Random bits from a switching ferroelectric domain: bias, voltage error and exclusive-or

Student: I want a random bit from a ferroelectric transistor whose gate stack holds one switchable domain. A voltage pulse either switches the domain or leaves it. What must be assumed before I can compute the odds?

Lecturer: Five premises.

(a) Every trial starts with the domain reset to the same state. Then comes a rectangular pulse of voltage V and length T. V is counted positive in the direction that drives switching.

(b) During the pulse, an unswitched domain switches within a short interval dt with probability dt/τ(V), to first order in dt, whatever happened earlier. This is the Poisson premise.

(c) Over the voltages used, τ(V) = τ0 exp(−V/V0), with positive constants τ0 and V0.

(d) The domain does not switch outside the pulse, does not switch back before it is read, and is read without error.

(e) For given pulse voltages, the outcomes of different trials are independent.

The bit is x = 1 if the domain has switched and x = 0 if it has not. I write p for the probability of x = 1, and define the bias as b = p − 1/2. Some texts call 2b the bias, so the definition matters for the factors of 2 later.

Student: You call τ(V) a time, but in (b) it is an inverse rate. Why may I read it as the mean switching time?

Lecturer: Let S(t) be the probability that the domain is still unswitched after a time t under constant voltage. To be unswitched at t + dt, it must be unswitched at t and then survive dt:

S(t + dt) = S(t) (1 − dt/τ).

Subtract S(t), divide by dt and let dt go to zero:

dS/dt = −S/τ, with S(0) = 1, so S(t) = exp(−t/τ).

The probability density of the switching time is −dS/dt = exp(−t/τ)/τ. Its mean is

∫₀^∞ t exp(−t/τ)/τ dt = [−t exp(−t/τ)]₀^∞ + ∫₀^∞ exp(−t/τ) dt = 0 + τ.

So the inverse rate is the mean switching time when the voltage stays on until the domain switches, however long that takes. With a pulse of length T, the bit is 1 if switching occurs before T:

p = 1 − exp(−T/τ(V)).   (1)

Student: Then why not make the pulse as long as the mean time? Shouldn't half the trials have switched by then?

Lecturer: Put T = τ into (1). You get p = 1 − 1/e = 0.632, which is more than one half. The density has a long tail, and the late events in it pull the mean above the median. Equal odds require the median:

exp(−T/τ) = 1/2, so T = τ ln 2.

Choose a design voltage Vd and fix the pulse length once:

T = τ(Vd) ln 2 = τ0 exp(−Vd/V0) ln 2.   (2)

Student: Now suppose the voltage is wrong by δV. Since τ changes with voltage, doesn't T change with it, so that the odds stay equal?

Lecturer: T would follow if the circuit knew the actual voltage and recomputed the pulse. Here the pulse length is set from Vd and stays there. The domain sees V = Vd + δV, while T keeps the value in (2). Divide:

T/τ(Vd + δV) = ln 2 · exp(−Vd/V0) · exp((Vd + δV)/V0) = ln 2 · exp(δV/V0).

With the dimensionless error u = δV/V0, this is x = ln 2 · eᵘ, and (1) becomes

p(u) = 1 − exp(−ln 2 · eᵘ), b(u) = 1/2 − exp(−ln 2 · eᵘ).   (3)

A voltage error therefore acts like a pulse at the design voltage whose length has been multiplied by eᵘ. A positive error lengthens this equivalent pulse and favours ones. A negative error favours zeros.

Student: Where did τ0 and Vd go? I had hoped to become less sensitive by choosing a higher voltage and a shorter pulse.

Lecturer: They cancelled when T was set by (2). Under premise (c), raising Vd shortens the pulse but leaves b(u) unchanged. What remains is the ratio δV/V0. You gain in this model if the higher design voltage comes with a smaller δV, or if V0 is larger.

Student: Then give me the sensitivity itself. A double exponential is hard to use on paper.

Lecturer: Differentiate (3) with x = ln 2 · eᵘ. Since dx/du = x,

db/du = exp(−x) dx/du = x exp(−x).

At u = 0 we have x = ln 2 and exp(−x) = 1/2. Hence db/du = (ln 2)/2 there, and to first order

b ≈ (ln 2/2) δV/V0.   (4)

The two factors have separate origins. The 1/2 is the probability that the domain survives unswitched to the end of the pulse. The ln 2 is the pulse length in units of the mean time.

Student: "To first order" is the kind of phrase that hides trouble. How far can (4) be from (3)?

Lecturer: Taylor's theorem answers that with the second derivative. Apply d/du = x d/dx once more:

d²b/du² = x d/dx [x exp(−x)] = x (1 − x) exp(−x).

Call the right-hand side g(x). For every real u, x is positive, so a bound on |g| for positive x serves for every u. Differentiate:

dg/dx = (x² − 3x + 1) exp(−x).

This vanishes at x = (3 ± √5)/2. Since g goes to zero both for x → 0 and for x → ∞, its largest and smallest values lie at these two points.

Student: Those roots look unpleasant.

Lecturer: They become tidy with φ = (1 + √5)/2, which obeys φ² = φ + 1. The roots are φ² and 1/φ². At the larger root, 1 − φ² = −φ, so

g(φ²) = −φ³ exp(−φ²) = −0.309.

At the smaller root, 1 − 1/φ² = 1/φ, so

g(1/φ²) = φ⁻³ exp(−1/φ²) = 0.161.

The first has the larger magnitude. Write K = φ³ exp(−φ²). Taylor's theorem with remainder then gives, because b(0) = 0,

|b(u) − (ln 2/2) u| ≤ K u²/2.   (5)

This holds for either sign of u, within the voltage range of premise (c).

Student: So the remainder is bounded. Does it have a preferred sign near zero?

Lecturer: Yes. At u = 0 the second derivative is ln 2 · (1 − ln 2)/2, which is positive because ln 2 lies between 0 and 1. Therefore

b(u) = (ln 2/2) u + [ln 2 · (1 − ln 2)/4] u² + terms of order u³.   (6)

For sufficiently small errors, the curvature enlarges a positive bias and shrinks the magnitude of a negative one. Equal and opposite voltage errors do not give equal and opposite biases at second order.

Student: Fine, each raw bit is biased. You now want to take the exclusive-or of several bits. But if every bit leans towards 1, why doesn't their combination lean at least as much?

Lecturer: Because the exclusive-or asks whether the number of ones is odd, and each added bit can reverse that answer. Start with two independent bits with biases b₁ and b₂. Their exclusive-or is 1 if exactly one of them is 1:

P(x₁ ⊕ x₂ = 1) = (1/2 + b₁)(1/2 − b₂) + (1/2 − b₁)(1/2 + b₂).

Expand both products. The terms linear in b₁ and b₂ cancel, and what remains is

P(x₁ ⊕ x₂ = 1) = 1/2 − 2 b₁ b₂.

The new bias is −2 b₁ b₂. Its minus sign is reasonable: if both bits lean towards 1, they tend to agree, and agreement gives 0.

Student: I can accept two. For m bits you would have to sum over every pattern with an odd number of ones.

Lecturer: A change of variable removes that sum. For each bit define s = 1 − 2x. It is +1 for x = 0 and −1 for x = 1. Multiplying the s values counts ones by sign: the product is −1 if the number of ones is odd and +1 if it is even. So if y = x₁ ⊕ x₂ ⊕ … ⊕ xₘ, then

1 − 2y = s₁ s₂ … sₘ.

Take the mean of both sides. On the left, the mean of y is its probability of being 1, which is 1/2 + B, where B is the bias of the output. The left side is therefore 1 − 2(1/2 + B) = −2B. On the right, independence turns the mean of the product into the product of the means, and each mean is 1 − 2(1/2 + bᵢ) = −2bᵢ. Thus

−2B = (−2b₁)(−2b₂) … (−2bₘ).

Divide by −2:

B = (−1)^(m+1) 2^(m−1) b₁ b₂ … bₘ.   (7)

For equal biases this becomes

B = (−1)^(m+1) 2^(m−1) bᵐ, |B| = 2^(m−1) |b|ᵐ.   (8)

Student: The factor 2^(m−1) grows with m. How do you know that it doesn't defeat the power of b?

Lecturer: Group the factors differently:

|B| = |b| (2|b|)^(m−1).

Formula (3) gives 0 < p < 1 for every finite u, so 2|b| < 1. For b ≠ 0, each further bit multiplies the bias magnitude by 2|b|, a number below 1. The magnitude therefore falls with every added bit. For b = 0, it is already zero and stays there.

Student: Let me try to break the sign. Suppose all bits are stuck at 1.

Lecturer: Then b = 1/2, a limiting case outside the finite-voltage model but allowed in (8). The formula gives B = (−1)^(m+1)/2. For odd m, this is +1/2, so the output is 1 with certainty. For even m, it is −1/2, so the output is 0 with certainty. Direct counting of ones gives the same two answers. This limit also shows that exclusive-or cannot help bits that carry no randomness.

Student: Now combine the device and the logic. What does the voltage error do to the final bit?

Lecturer: Let the m trials share the same fixed error δV. They then have the same b(u), and by premise (e) they are independent. Put (4) into (8):

|B| ≈ 2^(m−1) (ln 2 · |δV|/(2V0))ᵐ = (1/2) (ln 2 · |δV|/V0)ᵐ.   (9)

Of the m factors 1/2 inside the power, m − 1 cancel against 2^(m−1), and one survives. For m = 1 this returns the magnitude of (4). For m of 2 or more, the first derivative of B with respect to δV vanishes at δV = 0, so the response to a small voltage error has no linear term.

Putting the full bias (3) instead of (4) into (8) gives the output bias B, plotted here against u = δV/V0 for m = 1, 2 and 3 trials that share the same error. The single bit crosses zero with a finite slope, while the curves for m = 2 and m = 3 are flat there. For m = 2 the bias is negative for either sign of the error, and for each m a positive error gives a larger magnitude than the opposite negative one.

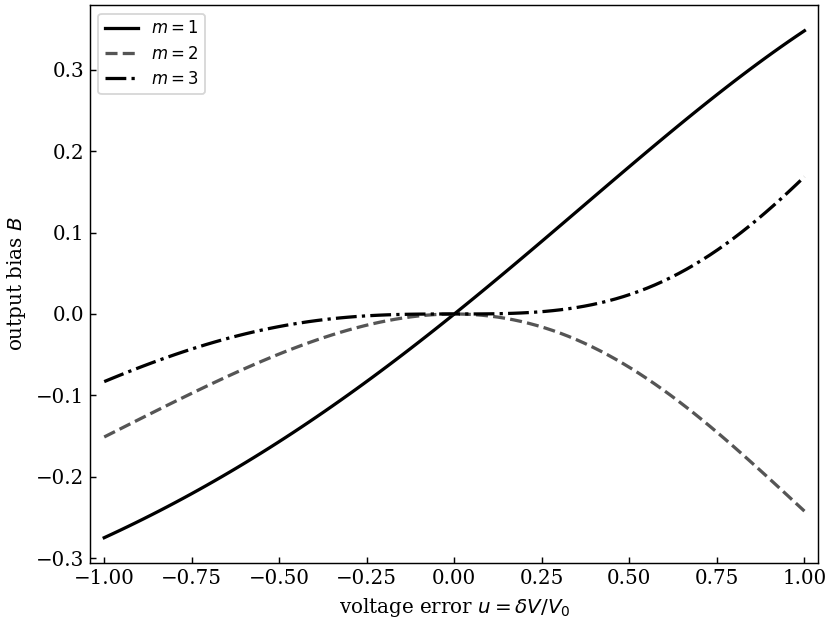

Student: But you raised an approximation to the power m. Doesn't its error grow too?

Lecturer: It does. Factor (6) as

b = (ln 2/2) u [1 + (1 − ln 2) u/2 + terms of order u²].

Raising the bracket to the power m gives 1 + m (1 − ln 2) u/2 + terms of order u². The leading relative correction is m times that of a single bit. When the number matters, compute b from (3) first and then use (8), which adds no approximation.

Student: Here is my stronger objection. The trials share a supply. If the supply wanders, the voltage errors are common to all the bits. Where is your independence then?

Lecturer: Premise (e) says that the outcomes are independent for given voltages. It does not say that they remain independent after averaging over an unknown shared voltage. Take a case in which the shared error makes all biases equal to +β or all equal to −β, each with probability 1/2. The mean bias of one bit is zero. Yet the probability that two bits are both 1 is

(1/2)(1/2 + β)² + (1/2)(1/2 − β)² = 1/4 + β²,

whereas independent fair bits would give 1/4. The shared error has correlated them.

Student: So if I insert the mean bias, zero, into (8), I predict a perfectly fair output. Is that wrong?

Lecturer: For two bits it is wrong. For either sign of the shared bias, the output bias is −2β², so its average is −2β² as well. The correct order is to apply (8) at fixed voltage and average afterwards:

mean of B = (−1)^(m+1) 2^(m−1) ⟨bᵐ⟩,

where the angle brackets denote the average over the shared error. The mean of bᵐ replaces the mth power of the mean.

Student: Then does anything survive if I know a limit on the voltage error but not its distribution?

Lecturer: A bound survives. Suppose |b| ≤ β for every error that can occur. Then |⟨bᵐ⟩| ≤ ⟨|b|ᵐ⟩ ≤ βᵐ, and the output probability differs from 1/2 by at most 2^(m−1) βᵐ. If the errors differ from trial to trial, apply (7) at each set of voltages: every |bᵢ| is at most β, so the same bound follows. It concerns the probability of a single output bit. It does not state that successive output bits are independent.

Student: And to find β I need the worst voltage in the interval. Must I search it?

Lecturer: No. The derivative x exp(−x) is positive, so b rises steadily with u. Over an interval from −u₀ to +u₀, the largest magnitude occurs at one of the two ends. Evaluate (3) at both ends and keep the larger magnitude.

Student: Let us put numbers in, for a single-domain Hf₀.₅Zr₀.₅O₂ ferroelectric transistor.

Lecturer: We treat it as a model device with an assumed V0 = 0.1 V and an assumed τ0 = 1 s. The design voltage is Vd = 1.5 V, the voltage error is δV = 20 mV, and m = 3 trials feed the exclusive-or. The results belong to this model.

Equation (2) sets the pulse length to T = 212 ns. The dimensionless error is u = δV/V0 = 0.200.

The linear formula (4) gives a raw bias of 0.0693. The full formula (3) gives b = 0.0711, so a raw bit is 1 with probability 0.571. The difference between the two biases is 0.00182, within the bound K u²/2 = 0.00618 from (5).

For three bits, (8) reads B = 4b³. With the full raw bias,

B = 4 × (0.0711)³ = 0.00144.

The output is therefore 1 with probability 0.50144. The exclusive-or has multiplied the raw bias by (2b)² = 0.0202. The shortcut (9) gives 0.00133, which is smaller than the full result, as the positive correction for u > 0 suggests.

Student: And if the same error has the opposite sign?

Lecturer: Then (3) gives b = −0.0669 and (8) gives B = −0.00120. Both magnitudes are smaller than for the positive error. If the shared error may lie anywhere between −20 mV and +20 mV, the positive end sets the bound: the output probability differs from 1/2 by at most 0.00144.